TRUNCATION BOUND FOR SUBTRACTED DISPERSION RELATIONS

Statement

Convention: S(ω) = ∫₀^∞ s(t) e^{iωt} dt, with s(t) real. A causal response is then analytic for Im ω > 0, and S(−ω) = S*(ω). Premises: S is continuous and |S| ≤ 1 for Im ω ≥ 0, and S is also analytic at each point of the band |ω| < W.

Take n ≥ 1 distinct real subtraction points ω_q inside the band. Let P(ω) = ∏(ω − ω_q), and let L be the polynomial of degree below n that equals S at these points. For ω in the band and different from every ω_q, define the in-band residual

E(ω) = S(ω) − L(ω) − [P(ω)/(iπ)] PV∫_{|x|<W} S(x) dx / [P(x)(x − ω)],   (1)

where PV denotes the principal value at ω and at every ω_q. Then

|E(ω)| ≤ B(ω) = (|P(ω)|/π) ∫_{|x|>W} dx / [|x − ω| |P(x)|].   (2)

If a function D given on the band has |E| > B when it replaces S in (1), no response that meets the premises coincides with D there. If the bound |S| ≤ 1 and the regularity are granted, D is non-causal.

Inverse problem: a reference plane moved too far

A model GaAs transistor in its off state reflects with a real, frequency-independent coefficient ρ, 0 < ρ ≤ 1. De-embedding has removed the two-way delay of its feed line plus an unknown excess τ. In the band, which ends at 67 GHz, the de-embedded reflection is therefore

D(ω) = ρ e^{−iωτ}.   (3)

The following readings of |D| and of the phase advance ψ = −arg D are made for this exercise and rounded as data are:

f = 15 GHz: |D| = 0.83, ψ = 0.19 rad
f = 30 GHz: |D| = 0.81, ψ = 0.35 rad
f = 45 GHz: |D| = 0.82, ψ = 0.55 rad
f = 60 GHz: |D| = 0.83, ψ = 0.73 rad

The errors are independent with zero mean. Their standard deviations are σ_A = 0.01 for |D| and σ_ψ = 0.01 rad for ψ. Find ρ and τ, and decide whether the fitted response can be causal with |S| ≤ 1.

Solution

Least squares gives, with sums over the four readings,

ρ = Σ|D_j|/4,  σ_ρ = σ_A/2,
τ = Σω_jψ_j / Σω_j²,  σ_τ = σ_ψ/√(Σω_j²).   (4)

The results are ρ = 0.823 ± 0.005 and τ = 1.93 ± 0.019 ps.

For the causality test, take n = 2 with subtraction points ±ω₁, where ω₁/2π = 30 GHz, and evaluate the residual at ω = 0. Put a = ω₁/W, θ = Wτ and θ± = θ(1 ± a). Then

B(0) = −ln(1 − a²)/π,   (5)

E(0) = ρ r(θ),
r(θ) = 1 − cos θa + (1/π){2 Si(θ) − cos θa [Si(θ₋) + Si(θ₊)] + sin θa [Ci(θ₊) − Ci(θ₋)]}.   (6)

Here Si and Ci are the sine and cosine integrals. The fitted parameters give E(0) = 0.153 ± 0.0024, against B(0) = 0.0712. The residual exceeds the bound by more than three standard errors, so the fitted response is non-causal under the stated premises.

Multiplication by e^{iωδ} restores a delay δ. The residual stays above the bound as long as δ < δ_min = τ − θ_c/W, where ρ r(θ_c) = B(0). Here δ_min = 0.832 ± 0.020 ps. For δ_min ≤ δ < τ the test is passed although an advance τ − δ remains. Passing it is therefore no proof of causality.

The residual E(0) falls steadily as delay is restored and meets the bound B(0) at δ_min, well before the whole excess has been returned. The figure shows ρ r(W(τ − δ)) against δ, with the fitted ρ = 0.823 and τ = 1.93 ps, subtraction points at ±30 GHz and the band edge at 67 GHz held fixed. To the right of the crossing the response still contains an advance, but this test no longer detects it.

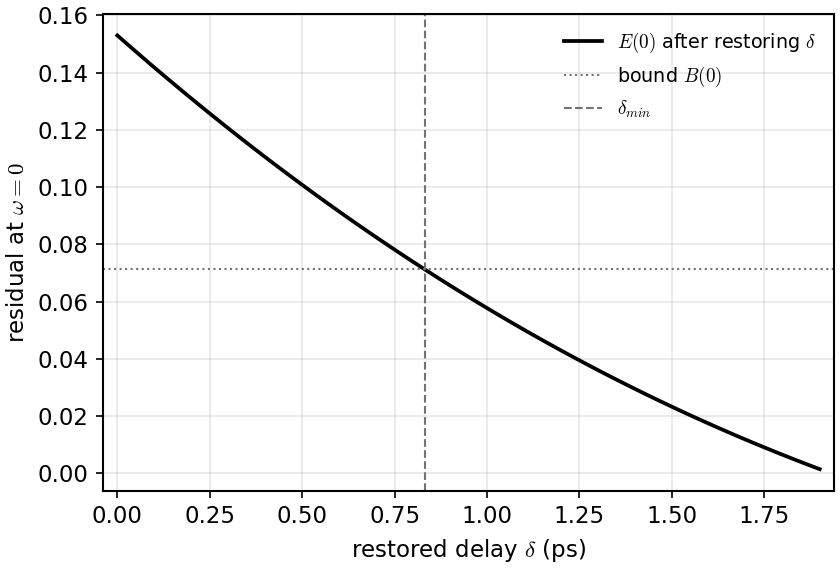

The excess delay can be expressed as a length. Let the feed be a lossless quasi-static coplanar line with perfectly conducting electrodes of zero thickness, lying on a half-space of relative permittivity ε with vacuum above. By symmetry the electric field in the slots is tangential to the interface, so the dielectric leaves the potential unchanged. The capacitance is the mean of its values for permittivities 1 and ε, hence ε_eff = (1 + ε)/2. With ε = 12.87 (compiled value for GaAs at 300 K, Rakita 2019), the excess length traversed twice is

ℓ = cτ/(2√ε_eff) = 110 ± 1.1 μm.

Proof of the bound

Let G = (S − L)/P. The zeros of P are cancelled, so G is analytic in the upper half-plane and in the band. It is O(1/|z|) at large |z|, since S is bounded and L has a lower degree than P. Integrate G(z)/(z − ω) along the real axis, passing ω on a small semicircle above it, and close the path with a large upper semicircle. The large arc contributes nothing in the limit and the small one contributes −iπG(ω). Cauchy's theorem gives

iπ G(ω) = PV∫ G(x) dx/(x − ω).   (7)

The part containing L vanishes. Its integrand L(x)/[P(x)(x − ω)] has the partial fractions Σc_k/(x − x_k) with real x_k. It falls off at least as 1/x², which forces Σc_k = 0. The principal value over (−X, X) is Σc_k ln|(X − x_k)/(X + x_k)|, which tends to zero as X → ∞. Multiplying (7) by P(ω)/(iπ) therefore leaves

S(ω) = L(ω) + [P(ω)/(iπ)] PV∫ S(x) dx/[P(x)(x − ω)].

Moving the in-band part to the left gives

E(ω) = [P(ω)/(iπ)] ∫_{|x|>W} S(x) dx/[P(x)(x − ω)].

The triangle inequality and |S| ≤ 1 yield (2).

Proof of the test formulas

Measure x in units of W. Then P(x) = x² − a² and P(0) = −a². The integral in (2) is even in x, and the substitution x = 1/t gives

B(0) = (2a²/π) ∫₀¹ t dt/(1 − a²t²) = −ln(1 − a²)/π.

For D, interpolation gives L(0) = ρ cos θa. The kernel 1/[x(x² − a²)] is odd, so it selects −iρ sin θx:

r(θ) = 1 − cos θa − (2a²/π) PV∫₀¹ sin θx dx/[x(x² − a²)].

Insert a²/[x(x² − a²)] = −1/x + ½[1/(x − a) + 1/(x + a)]. The first term gives −Si(θ). The other two combine into ½ PV∫₋₁¹ sin θx dx/(x − a). With y = x − a and the addition theorem this is

½{cos θa [Si(θ₋) + Si(θ₊)] + sin θa [Ci(θ₋) − Ci(θ₊)]},

which proves (6).

As a check of sign, the causal response S = 1/(1 − iω/W) has the residual

E(0) = −{2a²/[π(1 + a²)]} {ln[(1 + a)/(1 − a)]/(2a) − π/4} = −0.0309,

whose magnitude lies below B(0).

Proof of the error formulas

Both estimates in (4) are linear in the readings. Adding the variances of the independent terms gives σ_ρ and σ_τ, and the errors of ρ and τ are independent. In (6) the terms proportional to sin θ/θ cancel on differentiation, leaving

r′(θ) = a sin θa {1 + [Si(θ₋) + Si(θ₊)]/π} + (a/π) cos θa [Ci(θ₊) − Ci(θ₋)].

Since Ci(θ₊) − Ci(θ₋) is the integral of cos(u)/u from θ₋ to θ₊, r′ is positive for 0 < θ₊ < π/2. The fitted θ = 0.813 lies in this range. As r(0) = 0, the root θ_c is unique between 0 and θ, and r stays above its value at θ_c up to the fitted θ.

To first order in the errors,

σ_E² = r²σ_ρ² + (ρ r′ W)²σ_τ².

Differentiating ρ r(θ_c) = B(0) gives dθ_c/dρ = −r(θ_c)/[ρ r′(θ_c)], and hence

σ_δ² = σ_τ² + {r(θ_c)/[ρ r′(θ_c) W]}² σ_ρ².

With ε held fixed, σ_ℓ = ℓσ_τ/τ.